Critical dielectric width for selective ruthenium deposition with adatom capture

Ruthenium is deposited by CVD on two parallel metal lines separated by a passivated low-k dielectric strip. Adatoms that land on the dielectric can desorb, or diffuse to a metal edge and be captured there. The strip stays clean if these two losses hold the adatom density below the value at which nuclei form. This can limit the strip width.

MODEL AND RESULT

The strip has width w = 2a and is long and uniform along the lines. The coordinate x runs across it from −a to a, with x = 0 at the centre. The quantities are:

F: adatoms supplied to the dielectric per unit area and time, uniform over the strip
τ: mean adatom lifetime against desorption
D: surface diffusion coefficient of an adatom on the dielectric
l = √(Dτ): diffusion length
n(x): mean adatom density per unit area in the steady state without nucleation
n_c: adatom density at which nucleation sets in

The metal edges absorb perfectly, so n(−a) = n(a) = 0. Below n_c, adatoms are lost by desorption and edge capture alone. The strip is called selective if n(x) < n_c at every x. With y = n_c/(Fτ), the result is:

If Fτ > n_c, the strip is selective exactly when w < w_c, where
w_c = 2l arccosh[1/(1 − y)].

If Fτ ≤ n_c, every finite width is selective.

DERIVATION 1: STEADY BALANCE ACROSS THE STRIP

Step 1. Write the balance. By Fick's law the adatom current in the x direction, per unit length of edge, is −D dn/dx. In a steady state, supply, desorption and diffusion balance in each thin slice of the strip:

D d²n/dx² − n/τ + F = 0.

Multiplying by τ gives

l² d²n/dx² − n + Fτ = 0.

Step 2. Solve it. The constant Fτ is one solution, and the equation without supply is solved by cosh(x/l) and sinh(x/l). Hence

n(x) = Fτ + A cosh(x/l) + B sinh(x/l).

Subtracting the two edge conditions gives B sinh(a/l) = 0, so B = 0. Either condition then gives A = −Fτ/cosh(a/l), and

n(x) = Fτ [1 − cosh(x/l)/cosh(a/l)].

Step 3. Find the peak. Since cosh(x/l) is smallest at x = 0, the density is largest at the centre:

n(0) = Fτ [1 − 1/cosh(a/l)].

Step 4. Apply the criterion. The whole strip is below n_c exactly when n(0) < n_c, that is, when

1/cosh(a/l) > 1 − y.

If y < 1, both sides are positive, and inverting them gives cosh(a/l) < 1/(1 − y). Because cosh increases for positive argument, this is a/l < arccosh[1/(1 − y)]. With w = 2a, it is w < w_c.

If y ≥ 1, the right side is zero or negative while the left side is positive. The condition then holds for every finite width.

DERIVATION 2: RANDOM WALKS AND IMAGE SOURCES

This route follows adatoms from arrival to loss and adds their contributions.

Step 1. Describe one adatom on an unbounded surface. After a time t it is still adsorbed with probability exp(−t/τ). Its displacement u across the strip has the Gaussian probability density

g(u,t) = exp[−u²/(4Dt)]/√(4πDt).

The time it spends near displacement u, per unit length, is therefore

K(u) = ∫₀^∞ exp(−t/τ) g(u,t) dt.

Step 2. Evaluate K. Put t = τs² and ξ = |u|/l, with ξ > 0. Then

K = [τ/(l√π)] ∫₀^∞ exp[−s² − ξ²/(4s²)] ds.

The identity s² + ξ²/(4s²) = [s − ξ/(2s)]² + ξ takes a factor exp(−ξ) outside. What remains is

J = ∫₀^∞ exp{−[s − ξ/(2s)]²} ds.

Replacing s by ξ/(2s) gives the same integral with the extra factor ξ/(2s²). Averaging the two forms gives

J = ½ ∫₀^∞ exp{−[s − ξ/(2s)]²} [1 + ξ/(2s²)] ds.

With v = s − ξ/(2s), the last bracket times ds is dv, and v runs from −∞ to ∞. So J = ½√π and

K(u) = [τ/(2l)] exp(−|u|/l).

The value at u = 0 follows by continuity. The part of K beyond a distance d on one side is

∫_d^∞ K(u) du = (τ/2) exp(−d/l).

Step 3. Replace the absorbing edges by images. Extend the strip to an unbounded surface divided into bands of width 2a. Supply +F to the real strip, −F to its two neighbours, +F to the next bands, and so on. Start with zero density everywhere.

This source is odd under reflection in each band edge, while g is even in u. The resulting signed density is thus odd about each edge at all times, so it is zero there. Inside the real strip it has the same supply, diffusion, desorption, starting density and edge values as the adatom density. By the uniqueness theorem for bounded solutions of the diffusion equation, the two agree in the strip. Letting the elapsed time go to infinity gives the steady density as a sum of K over all bands.

Step 4. Add the bands. Seen from x, the sign of the source on the right changes at distances a − x, 3a − x, 5a − x and so on. Each change alters the source by 2F in magnitude, with alternating sign. The right side contributes

Fτ {½ − exp[−(a − x)/l] + exp[−(3a − x)/l] − …}
= Fτ {½ − exp[−(a − x)/l]/[1 + exp(−2a/l)]}.

The left side gives the same expression with x replaced by −x. Their sum is

n(x) = Fτ {1 − 2 exp(−a/l) cosh(x/l)/[1 + exp(−2a/l)]}.

Step 5. Apply the criterion. The density is again largest at x = 0. With p = exp(−a/l), where 0 < p < 1, and q = 1 − y, the condition n(0) < n_c becomes

2p/(1 + p²) > q.

If y ≥ 1, then q ≤ 0 and every finite width satisfies it. If y < 1, then 0 < q < 1 and the condition is

qp² − 2p + q < 0.

The roots of the left side are [1 ± √(1 − q²)]/q. Their product is 1, so the larger exceeds 1 and the smaller lies between 0 and 1. The condition is thus p > [1 − √(1 − q²)]/q. Taking −ln of both sides reverses the inequality. Since the reciprocal of the smaller root is the larger one,

a/l < ln{[1 + √(1 − q²)]/q} = arccosh(1/q).

Multiplying by 2l gives w < w_c.

WORKED EXAMPLE

Take a model passivated dielectric with these assumed parameters:

F = 10¹⁴ cm⁻² s⁻¹
τ = 10 ms
D = 2.5 × 10⁻⁹ cm² s⁻¹
n_c = 2 × 10¹¹ cm⁻²

The diffusion length is l = 50 nm. Without edge capture or nucleation the density would be Fτ = 1.00 × 10¹² cm⁻², which is above n_c, so the width matters. The ratio is y = 0.200, and the critical width is w_c = 69.3 nm.

Three line spacings give these peak densities:

w = 40 nm: n(0) = 7.50 × 10¹⁰ cm⁻², selective
w = 60 nm: n(0) = 1.56 × 10¹¹ cm⁻², selective
w = 80 nm: n(0) would be 2.52 × 10¹¹ cm⁻² without nucleation, so not selective

The widest spacing can be made selective by lowering the supply. Solving n(0) = n_c for F gives the limit

F_max = n_c/{τ[1 − 1/cosh(w/(2l))]}.

For w = 80 nm, with τ, D and n_c unchanged, F must stay below 7.93 × 10¹³ cm⁻² s⁻¹. At or below n_c/τ = 2.00 × 10¹³ cm⁻² s⁻¹, every finite width is selective.

A limiting case shows what edge capture does by itself. Let τ → ∞ at fixed F, D and n_c, so that y → 0. Put z = w_c/(2l), so cosh z = 1/(1 − y). To leading order this reads 1 + z²/2 = 1 + y, hence z → √(2y) and

w_c → √(8Dn_c/F).

The lifetime has cancelled. For the model parameters this limit is 63.2 nm. Desorption with the assumed lifetime raises the critical width from there to 69.3 nm.

The strip width is plotted against the supply F, with one curve for w_c at τ = 10 ms and one for its limit τ → ∞, both with D = 2.5 × 10⁻⁹ cm² s⁻¹ and n_c = 2 × 10¹¹ cm⁻². The two curves approach each other as F grows, while towards small F desorption raises w_c ever further above the limit. Of the three example spacings, those of 40 nm and 60 nm lie below both curves and that of 80 nm lies above them.

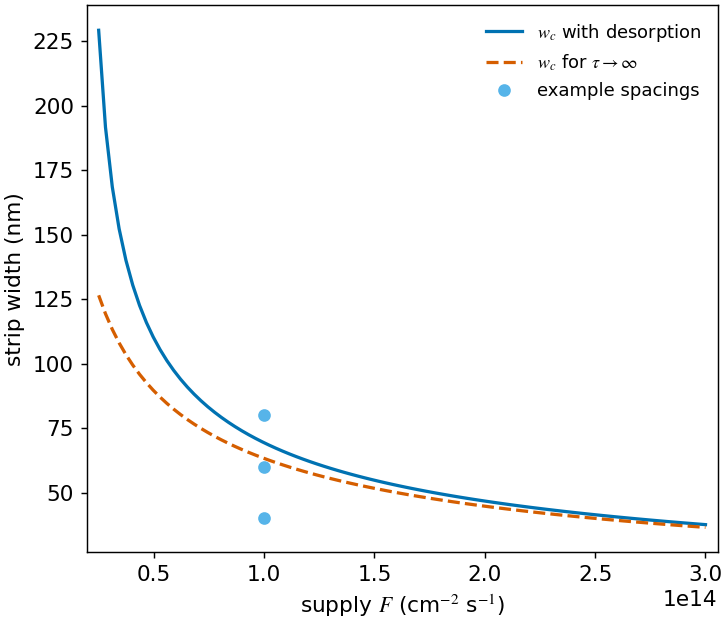

WHAT EACH ROUTE ASSUMES

Both routes take straight, parallel, perfectly absorbing edges, uniform and constant F, τ and D, and adatoms that do not interact below n_c. Both also take a single threshold n_c as the criterion for nucleation.

Derivation 1 assumes a steady state from the outset and Fick's law for the mean current. It uses a local balance in which each adatom desorbs at the constant rate 1/τ, whatever its age.

Derivation 2 assumes an exponential distribution of lifetimes, independent of the motion, and Gaussian displacements. It also uses superposition, a strip that starts without adatoms, and uniqueness of the diffusion problem. It obtains the steady state as the long-time limit.